Geminate recombination against acid-forming capture

Problem

In a model photoacid generator dissolved in a viscous monomer, an absorbed photon breaks the N–O bond with probability φ, giving a neutral imidyl and a neutral sulfonyloxy radical at separation r₀. Recombination at the contact radius s < r₀ restores the generator. Alternatively, the sulfonyloxy radical captures hydrogen from the monomer and becomes sulfonic acid, with a first-order rate constant k_s independent of separation. Take isolated pairs in an unbounded uniform medium, force-free diffusion and no other reactions.

All data are assumed model parameters:

s = 0.5 nm, r₀ = 0.6 nm, φ = 0.8
relative diffusion coefficient (sum for both radicals) D = 0.01 nm²/ns
contact rate constant k_a = 0.5 nm³/ns
capture rate constant k_s = 0.02 ns⁻¹

(a) Derive the recombination probability P_rec.
(b) Find P_rec and the acid yield Φ per photon absorbed by the generator.
(c) Repeat with D ten times smaller and ten times larger, other data fixed.

Solution

(a) The probability density p(r,t) of the separation vector obeys, for r > s,

∂p/∂t = (D/r) ∂²(rp)/∂r² − k_s p,  p(r,0) = δ(r − r₀)/(4πr₀²),

with p → 0 at infinity. The constant k_a is defined by equating the inward diffusive current at contact to the recombination rate:

4πs²D ∂p/∂r = k_a p  at r = s.

Integrating over volume gives, for the survival probability S(t),

dS/dt = −k_a p(s,t) − k_s S.

For k_s > 0, S decays to zero, so each pair either recombines or yields acid: P_acid = 1 − P_rec.

Define g(r) = ∫₀^∞ p dt, so that P_rec = k_a g(s). Integrate the diffusion equation over time and put u = rg, q = √(k_s/D):

u″ − q²u = −δ(r − r₀)/(4πDr₀).

Multiply by exp[−q(r − s)] and integrate from s to ∞. Two integrations by parts cancel the q²u term and leave the boundary terms at s:

u′(s) + q u(s) = exp[−q(r₀ − s)]/(4πDr₀).

The contact condition gives u′(s) = g(s)[1 + k_a/(4πDs)], and u(s) = s g(s). Solving for g(s),

P_rec = (s/r₀) k_a exp[−q(r₀ − s)] / [k_a + 4πDs(1 + qs)].

Write this as P_rec = f₁f₂, with

f₁ = (s/r₀) exp[−q(r₀ − s)],
f₂ = k_a/[k_a + 4πDs(1 + qs)].

Here f₁, the limit k_a → ∞, is the probability of reaching contact before capture. The factor f₂, the value at r₀ = s, is the recombination probability of a pair starting at contact.

(b) Inserting the data:

q = √(0.02 ns⁻¹ / 0.01 nm² ns⁻¹) = 1.41 nm⁻¹
qs = 0.707,  q(r₀ − s) = 0.141
4πDs(1 + qs) = 0.107 nm³/ns
f₁ = 0.833 × exp(−0.141) = 0.723
f₂ = (0.5 nm³/ns)/(0.607 nm³/ns) = 0.823

Hence P_rec = 0.596, and the model's acid yield is

Φ = φ(1 − P_rec) = 0.323.

(c) For D = 0.001 nm²/ns:
f₁ = 0.533, f₂ = 0.961, P_rec = 0.512, Φ = 0.390.

For D = 0.1 nm²/ns:
f₁ = 0.797, f₂ = 0.394, P_rec = 0.314, Φ = 0.549.

Both changes raise the yield. With slower diffusion, more pairs are captured before reaching contact, and the fall of f₁ outweighs the rise of f₂. With faster diffusion, more pairs leave contact unreacted, and the fall of f₂ outweighs the rise of f₁. The model's yield therefore has a minimum between these two values of D.

The acid yield Φ is plotted against D on a logarithmic axis, with s, r₀, φ, k_a and k_s fixed at their given values and the three results of (b) and (c) marked. The minimum lies at a value of D somewhat below the 0.01 nm²/ns of part (b). On either side Φ rises toward φ = 0.8, because nearly all pairs are captured before reaching contact when diffusion is very slow, and nearly all separate without recombining when it is very fast.

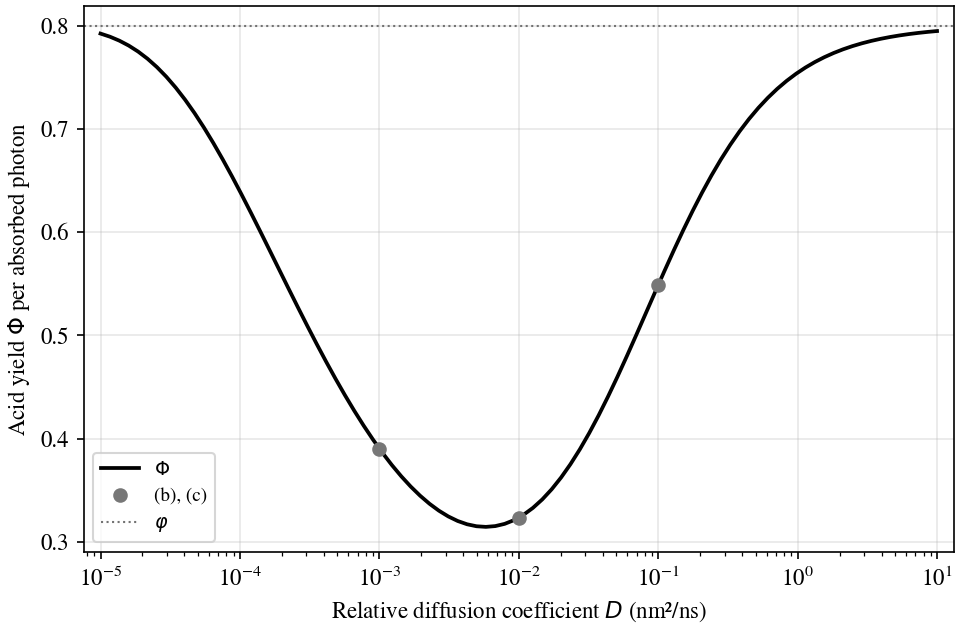

